# Reading a strapped wordline backwards

Dear colleague,

Cutting a buried tungsten wordline into four driven segments should shorten its worst delay by a factor of 64 if the feeds have no resistance. The readings below give a factor of 28.7, and that shortfall lets us find the feed resistance as well as the resistance of the line. The data are made up for this exercise and rounded as instrument readings are.

**The readings**

One wordline is driven from one end. A second, identical one is cut into $n=4$ equal isolated segments, each fed at its centre from a strap. All delays are Elmore delays. For a step from 0 to $V$ at time zero, that means

$$T=\int_0^\infty\left[1-\frac{v(t)}{V}\right]dt .$$

| Reading | Value | Standard uncertainty |
|---|---|---|
| $T_E$, far end of the end-driven line | 1290 ps | 10 ps |
| $T_S$, open end of a segment | 44.9 ps | 0.4 ps |
| $T_F$, segment centre, on the line side of the feed | 26.6 ps | 0.4 ps |
| $Q$, charge taken by the whole uncut line | 74.6 fC | 0.6 fC |

The step height is $V=$ 1.2 V, taken as exact. The uncertainties include rounding, and the errors of the four readings are taken as independent.

The task is to find the total line resistance $R$, the total line capacitance $C$ and the resistance $r$ of one feed. I use $T_E$, $T_S$ and $Q$ for this and hold $T_F$ back as a check.

**The model**

The line is uniform, with constant capacitance to fixed potentials and no inductance or leakage. Cutting it leaves the total $R$ and $C$ unchanged. The strap is an ideal voltage source that reaches every feed at time zero, and every feed, including the one at the end of the uncut line, has the same resistance $r$.

Take an arm of length $\ell$ running from its feed at $x=0$ to an open end, with resistance $\rho$ and capacitance $c$ per length. Over the whole step, the charge passing point $x$ is what the line beyond it needs, $c(\ell-x)V$. The feed passes $C_fV$, where $C_f$ is all the capacitance it supplies. Integrating the voltage drops over time and dividing by $V$ gives

$$T(x)=rC_f+\int_0^x\rho c(\ell-x')\,dx'=rC_f+\rho c\left(\ell x-\frac{x^2}{2}\right).$$

The slope $\rho c(\ell-x)$ is positive up to the open end, so the worst delay is there.

For end drive, $\ell$ is the full line length $L$ and $C_f=C$. For a centre-fed segment, $\ell=L/(2n)$, while the feed supplies two arms, so $C_f=C/n$. With $\tau=RC$ and $\theta=rC$,

$$T_E=\theta+\frac{\tau}{2},\qquad T_S=\frac{\theta}{n}+\frac{\tau}{8n^2},\qquad T_F=\frac{\theta}{n}.$$

With $r=0$ the worst delay falls from $RC/2$ to $RC/(8n^2)$, a gain of $4n^2$. The feed term falls only as $1/n$, so for $r>0$

$$\frac{T_E}{T_S}=4n^2\,\frac{\tau/2+\theta}{\tau/2+4n\theta}<4n^2 .$$

**Can we leave out the feed resistance?**

If $r$ were zero, $2T_E$ and $8n^2T_S$ would both equal $\tau$. They come out as 2.58 ns and 5.75 ns. Their difference has standard uncertainty $\sqrt{(2\sigma_E)^2+(8n^2\sigma_S)^2}=$ 0.055 ns, and the gap is more than ten times that. Within this model the data therefore require a feed resistance.

**The inversion**

Multiply the equation for $T_S$ by $n$ and subtract it from that for $T_E$. This removes $\theta$:

$$T_E-nT_S=\tau\left(\frac12-\frac{1}{8n}\right)=\frac{4n-1}{8n}\,\tau .$$

Hence

$$\tau=\frac{8n\,(T_E-nT_S)}{4n-1},\qquad \theta=T_E-\frac{\tau}{2}=\frac{4n^2T_S-T_E}{4n-1}.$$

The charge reading supplies $C=Q/V$, and then $R=\tau/C$ and $r=\theta/C$.

**How the errors carry through**

Both $\tau$ and $\theta$ are linear in the delays. Squaring the coefficients and adding the independent variances gives

$$\sigma_\tau=\frac{8n}{4n-1}\sqrt{\sigma_E^2+n^2\sigma_S^2},\qquad
\sigma_\theta=\frac{\sqrt{\sigma_E^2+16n^4\sigma_S^2}}{4n-1}.$$

The last step divides by $C$, whose relative error is $\sigma_Q/Q$. To first order in the errors,

$$\left(\frac{\sigma_R}{R}\right)^2=\left(\frac{\sigma_\tau}{\tau}\right)^2+\left(\frac{\sigma_Q}{Q}\right)^2,\qquad
\left(\frac{\sigma_r}{r}\right)^2=\left(\frac{\sigma_\theta}{\theta}\right)^2+\left(\frac{\sigma_Q}{Q}\right)^2 .$$

The results are:

| Quantity | Inferred value | Standard uncertainty |
|---|---|---|
| $\tau$ | 2.369 ns | 0.022 ns |
| $\theta$ | 105.6 ps | 1.8 ps |
| $C$ | 62.17 fF | 0.50 fF |
| $R$ | 38.10 kΩ | 0.46 kΩ |
| $r$ | 1.698 kΩ | 0.032 kΩ |

The two delays matter differently. In $\sigma_\tau$ the end-drive term $\sigma_E=$ 10 ps outweighs $n\sigma_S=$ 1.6 ps. In $\sigma_\theta$ the segment term $4n^2\sigma_S=$ 25.6 ps outweighs $\sigma_E$. To sharpen $r$, then, improve the segment timing first.

**The reading held back**

The model predicts $T_F=\theta/n=$ 26.4 ps. The residual and its uncertainty are

$$\Delta=T_F-\frac{\theta}{n},\qquad \sigma_\Delta=\sqrt{\sigma_F^2+\frac{\sigma_\theta^2}{n^2}} .$$

They come to $\Delta=$ 0.21 ps and $\sigma_\Delta=$ 0.61 ps, so the reading agrees with the prediction within one standard uncertainty.

$\theta$ is varied here, with $n=4$ and the delays held at their readings, and each sloping line shows the $\tau$ that $T_E$ or $T_S$ alone would then require. The two lines start far apart at $\theta=0$, where the feed resistance is left out, and cross at the inferred pair, $\theta=$ 105.6 ps and $\tau=$ 2.369 ns. The vertical line marks $\theta=nT_F$ from the reading held back and passes close to the crossing.

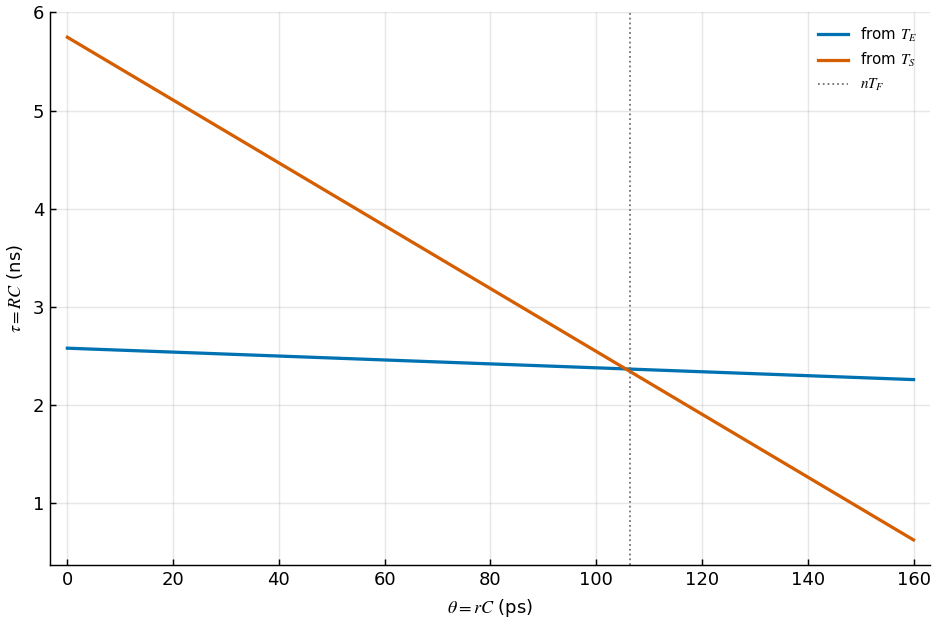

**An error this check barely sees**

Suppose the time zero is misplaced, adding the same offset $d$ to all three delays. The inversion formulas then shift by

$$\delta\tau=-\frac{8n(n-1)}{4n-1}\,d=-\frac{32}{5}\,d,\qquad
\delta\theta=\frac{4n^2-1}{4n-1}\,d=\frac{21}{5}\,d .$$

The residual shifts by

$$\delta\Delta=d-\frac{\delta\theta}{n}=-\frac{n-1}{n(4n-1)}\,d=-\frac{d}{20}.$$

An assumed offset of 1 ps moves $\theta$ by 4.2 ps, more than its standard uncertainty. To move $\Delta$ by one $\sigma_\Delta$, the offset would have to reach 12 ps. The good agreement above therefore does not show that the time zero, or the inferred $\theta$, is right.

One more reading settles the time zero. On the strap itself $v=V$ from time zero onward, so its true Elmore delay is zero and whatever you read there is $d$. Please take that reading with the same probe and subtract it from $T_E$, $T_S$ and $T_F$ before inverting. Its own error then enters as a common offset: an uncertainty $\sigma_d$ adds $(32\sigma_d/5)^2$ to $\sigma_\tau^2$ and $(21\sigma_d/5)^2$ to $\sigma_\theta^2$.